# Threshold selectivity leak from ion-energy spread

## 1. Premises and conventions

Ions strike a modified layer that lies on a stop film. The mean ion energy is below the removal threshold of the stop film. The energy spread still puts some ions above that threshold, and these ions make the leak.

- $E$ is the energy of an ion at the surface. Its mean is $E_0$ and its standard deviation is $s$.
- The stop film has threshold $E_t>0$ and yield per ion
$$Y(E)=c\,(E-E_t)_+,\qquad (u)_+=\max(u,0).\tag{1}$$
- $c$ counts removed atoms per ion and per unit of energy above threshold.
- Scaled energy and scaled gap:
$$x=\frac{E-E_0}{s},\qquad z=\frac{E_t-E_0}{s}.$$
- $\bar Y$ is the yield averaged over the ions. The scaled leak is $g=\bar Y/(cs)$.
- $f(x)=e^{-x^2/2}/\sqrt{2\pi}$ is the normal density and $Q(z)=\int_z^\infty f\,dx$ its upper tail.

**Working point.** An electron-beam-sustained plasma delivers ions with $s=$ 1 eV and $E_0=$ 17 eV to a model system that stands for Ge under a modified layer. The stop film has an assumed threshold $E_t=$ 20 eV and an assumed slope $c=$ 0.02 per eV. Hence $z=$ 3. All yields below belong to this model.

## 2. Smallest model: two ion energies

A beam with one energy has $s=0$, and for $E_0<E_t$ it does not leak. A non-zero width needs at least two energies, so take two:

| level | energy | weight |
|---|---|---|
| upper | $E_+=E_0+sr$ | $w=1/(1+r^2)$ |
| lower | $E_-=E_0-s/r$ | $1-w=r^2/(1+r^2)$ |

The parameter $r>0$ sets the asymmetry. The mean and the variance come out as required:
$$wr-\frac{1-w}{r}=\frac{r-r}{1+r^2}=0,\qquad
wr^2+\frac{1-w}{r^2}=\frac{r^2+1}{1+r^2}=1.$$

For $-1/r\le z\le r$ the threshold lies between the levels, and the upper level alone contributes:
$$g_2=w(r-z)=\frac{r}{1+r^2}-z\,\frac{1}{1+r^2}.\tag{2}$$

For $z\ge r$ both levels are below threshold or at it, and $g_2=0$.

Equation (2) has two parts. The first is the part of the mean of $x$ that comes from ions above threshold. The second is $z$ times the weight of these ions.

**Symmetric pair.** For $r=1$ the energies are $E_0\pm s$ with equal weights. Then $g_2=(1-z)/2$ for $|z|\le1$, and $g_2=0$ for $z\ge1$. At the working point this pair does not leak.

## 3. General statement: Gaussian ions

Let $E$ have the Gaussian density with mean $E_0$ and standard deviation $s$ on the whole energy axis. Since $E_t>0$, the part of the density at $E<0$ adds no yield. Then
$$g(z)=\int_z^\infty (x-z)f(x)\,dx=\int_z^\infty x f\,dx-z\int_z^\infty f\,dx .$$

Because $f'=-xf$, the first integral is $f(z)$. The second is $Q(z)$. Therefore
$$\boxed{\;\bar Y=c\,s\,[\,f(z)-z\,Q(z)\,]\;}\tag{3}$$

This is the form of (2) with other entries:

| beam | part of the mean of $x$ from above threshold | weight above threshold |
|---|---|---|
| two energies | $r/(1+r^2)$ | $1/(1+r^2)$ |
| Gaussian | $f(z)$ | $Q(z)$ |

At the working point $f=$ 0.00443, $Q=$ 0.00135 and $g=$ 3.82 × 10⁻⁴. The mean leak is $\bar Y=$ 7.64 × 10⁻⁶ atoms per ion.

## 4. The pair that gives the Gaussian leak exactly

The yield (1) is linear on each side of the threshold. Each side can therefore be replaced by one energy, namely the mean energy of the ions on that side, without a change of the mean yield.

For the Gaussian the upper side has weight $Q$ and the lower side $1-Q$. The scaled mean over the whole axis is zero, so the lower side contributes $-f$ to it. The two energies are
$$E_>=E_0+s\,\frac{f(z)}{Q(z)},\qquad E_<=E_0-s\,\frac{f(z)}{1-Q(z)}.\tag{4}$$

The leak of this pair is
$$cQ\,(E_>-E_t)=cQ\left(s\frac fQ-sz\right)=cs\,(f-zQ),$$
which is (3).

**Numbers.** The upper level is at 20.283 eV with weight 0.00135. The lower level is at 16.996 eV. An ion above threshold exceeds it on average by 0.283 eV.

**Width of the pair.** From (4),
$$s_p^2=s^2\left[\frac{f^2}{Q}+\frac{f^2}{1-Q}\right]=\frac{s^2f^2}{Q(1-Q)}.\tag{5}$$

Here $s_p=$ 0.121 eV, against $s=$ 1 eV. The rest of the Gaussian variance lies within the two sides, where a linear yield does not register it.

The pair (4) is also a case of (2). Put $s_p$ for $s$, $(E_t-E_0)/s_p$ for $z$, and $r=\sqrt{(1-Q)/Q}$. The first term becomes $cs_p\sqrt{Q(1-Q)}=csf$, and the second becomes $c(E_t-E_0)Q=cszQ$.

**Moved threshold.** Keep the pair fixed and move the threshold to $E_t'$ between its levels. The pair then leaks $cQ(z)(E_>-E_t')$, a straight line in $E_t'$. From (3),
$$\frac{d\bar Y}{dE_t}=-cQ,\qquad \frac{d^2\bar Y}{dE_t^2}=\frac{c}{s}f>0 .$$

The line is thus the tangent to the Gaussian leak at $E_t$, and the Gaussian leak lies above it elsewhere. For a threshold lowered by 0.5 eV the pair gives 2.11 × 10⁻⁵ atoms per ion and the Gaussian gives 4.01 × 10⁻⁵. The pair is exact at the threshold for which it was built, in value and in slope.

## 5. Large gap

Let $z>0$ and substitute $x=z+t/z$. Then $f(x)=f(z)\,e^{-t-t^2/(2z^2)}$ and $(x-z)\,dx=t\,dt/z^2$, so that
$$g(z)=\frac{f(z)}{z^2}\int_0^\infty t\,e^{-t}\,e^{-t^2/(2z^2)}\,dt.\tag{6}$$

For $u>0$ one has $1-u<e^{-u}<1$. With $\int_0^\infty t\,e^{-t}dt=1$ and $\int_0^\infty t^3e^{-t}dt=6$ this gives
$$\frac{f(z)}{z^2}\left(1-\frac{3}{z^2}\right)<g(z)<\frac{f(z)}{z^2}.\tag{7}$$

Both sides have the same leading term, hence
$$\bar Y\to c\,s\,\frac{f(z)}{z^2}\qquad(z\to\infty),\tag{8}$$
in the sense that the ratio of the two sides tends to 1.

At the working point (7) reads 3.28 × 10⁻⁴ < 3.82 × 10⁻⁴ < 4.92 × 10⁻⁴. The leading term exceeds the leak by a factor 1.29.

The same substitution gives $Q=(f/z)\int_0^\infty e^{-t-t^2/(2z^2)}dt$, and this integral also tends to 1. The mean excess $E_>-E_t=sg/Q$ therefore tends to $s/z$. The leaking ions crowd towards the threshold as the gap grows.

## 6. Mean and width do not fix the leak

How large can the leak be when $E_0$ and $s$ alone are known?

**Bound.** Write $(u)_+=(u+|u|)/2$ with $u=x-z$. The mean of $u$ is $-z$, and the mean of $u^2$ is $1+z^2$. The mean of $|u|$ is at most the root of the mean square. For every distribution with this mean and width,
$$g\le\frac{\sqrt{1+z^2}-z}{2}.\tag{9}$$

**The bound is reached by two energies.** Maximise (2) over $r$:
$$1+r^2-2r(r-z)=0\;\Rightarrow\; r^2-2zr-1=0\;\Rightarrow\; r=z+\sqrt{1+z^2}.$$

At this $r$ one has $1+r^2=2r(r-z)$, so $g_2=1/(2r)$. This equals the right side of (9).

At the working point the pair has energies 23.16 eV and 16.84 eV, and the upper weight is 0.0257. It leaks 0.00162 atoms per ion, which is 212 times the Gaussian leak at the same $E_0$ and $s$.

Scaled leaks $\bar Y/(cs)$ at equal mean and width:

| $z$ | symmetric pair | Gaussian (3) | $f/z^2$ | largest, (9) |
|---|---|---|---|---|
| 0 | 1/2 | 0.399 | – | 1/2 |
| 1 | 0 | 0.0833 | 0.242 | 0.207 |
| 2 | 0 | 0.00849 | 0.0135 | 0.118 |
| 3 | 0 | 3.82 × 10⁻⁴ | 4.92 × 10⁻⁴ | 0.0811 |
| 4 | 0 | 7.15 × 10⁻⁶ | 8.36 × 10⁻⁶ | 0.0616 |

For large $z$ the bound falls as $1/(4z)$, while the Gaussian leak falls as $f(z)/z^2$. The exponential suppression comes from the shape of the tail, not from the value of $s$.

The scaled leak $g=\bar Y/(cs)$ is plotted on a logarithmic scale against the scaled gap $z$, for Gaussian ions, for their leading term $f/z^2$ and for the largest leak (9) at the same mean and width. The Gaussian leak drops ever further below the largest one as the gap grows, while $f/z^2$ closes in on it from above. At the marked working point, $z=$ 3, the largest leak is 212 times the Gaussian one.

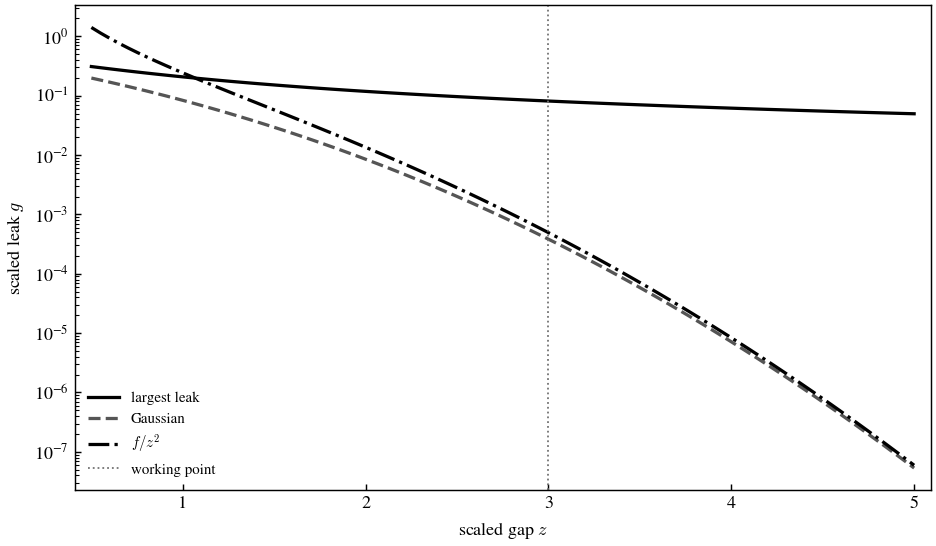

## 7. Consequences for selectivity

**Definition.** Selectivity $S$ is the mean number of atoms removed from the modified layer per ion, divided by $\bar Y$. Both surfaces receive the same ion-energy distribution.

Let the modified layer have the yield $c_m(E-E_m)_+$ with an assumed threshold $E_m=$ 10 eV and an assumed slope $c_m=$ 0.1 per eV. Put $a=(E_0-E_m)/s$. Since $f(-a)=f(a)$ and $Q(-a)=1-Q(a)$, equation (3) gives $g(-a)=a+g(a)$. Hence
$$S=\frac{c_m\,[\,a+g(a)\,]}{c\,g(z)}.\tag{10}$$

- Gaussian ions: $S=$ 9.16 × 10⁴.
- Pair of largest leak: both energies exceed $E_m$, so its removal yield is $c_m(E_0-E_m)$ and $S=$ 431.
- Symmetric pair: $\bar Y=0$, and $S$ has no finite value.

**Sensitivity to the mean energy.** From (3) at fixed $s$, $\partial\bar Y/\partial E_0=cQ$. Division by $\bar Y$ gives
$$\frac{\partial\ln\bar Y}{\partial E_0}=\frac{Q}{s\,g}=\frac{1}{E_>-E_t}.\tag{11}$$
The value here is 3.53 per eV.

**Sensitivity to the width.** At fixed $E_t-E_0$ one has $\partial z/\partial s=-z/s$ and $g'=-Q$. Then
$$\frac{\partial\bar Y}{\partial s}=c\,(g+zQ)=c\,f(z),\qquad
\frac{\partial\ln\bar Y}{\partial\ln s}=\frac{f}{g}>z^2 .\tag{12}$$
The inequality holds for $z>0$ by (7). The logarithmic slope here is 11.6. Doubling $s$ at fixed $E_0$ multiplies the leak by 153.

**Energy for a leak budget.** Let the allowed leak be 10⁻⁶ atoms per ion, so $g$ may not exceed $b=$ 5.00 × 10⁻⁵. Since $g'=-Q<0$, the equation $g(z)=b$ has one root, $z_b=$ 3.54. The condition on the mean energy is
$$E_0\le E_t-s\,z_b,$$
that is, $E_0\le$ 16.5 eV.

Solving $f(z)/z^2=b$ instead gives $z=$ 3.59. By (7) this choice keeps the leak below the budget.

With the mean and width alone, (9) guarantees the budget for
$$z\ge\frac{1-4b^2}{4b}.$$
This gap exceeds $E_t/s$. The bound therefore certifies no positive $E_0$, and the budget rests on the Gaussian premise.

## 8. Problems with solutions

**1. Width convention.** Let the stated 1 eV be the full width at half maximum of the Gaussian. Find the leak.

*Solution.* The density falls to half its peak at $|x|=\sqrt{2\ln2}$. The standard deviation is the full width divided by $2\sqrt{2\ln2}$, which is 0.425 eV. The gap becomes $z=$ 7.06, and (3) gives $\bar Y=$ 9.34 × 10⁻¹⁶ atoms per ion. The standard-deviation reading gave 7.64 × 10⁻⁶.

**2. Half a width below threshold.** Compare the symmetric pair with the Gaussian at $z=1/2$.

*Solution.* The pair gives $g_2=(1-1/2)/2=1/4$. The Gaussian gives 0.198. The symmetric pair leaks more here, while at $z=1$ it leaks nothing and the Gaussian leaks 0.0833.

**3. Quadratic yield.** Replace (1) by $k(E-E_t)_+^2$ with a constant $k$. Does the pair (4) still give the Gaussian mean?

*Solution.* Integration by parts gives $\int_z^\infty x^2f\,dx=zf+Q$. The Gaussian mean is
$$ks^2\int_z^\infty(x-z)^2f\,dx=ks^2\,[(1+z^2)Q-zf].$$

The pair gives $kQ(E_>-E_t)^2=ks^2g^2/Q$. The difference is $kQ$ times the variance of the energy above threshold, which is positive. At the working point the pair gives 0.532 of the Gaussian mean. The exact replacement in section 4 thus uses the linearity of (1) above threshold.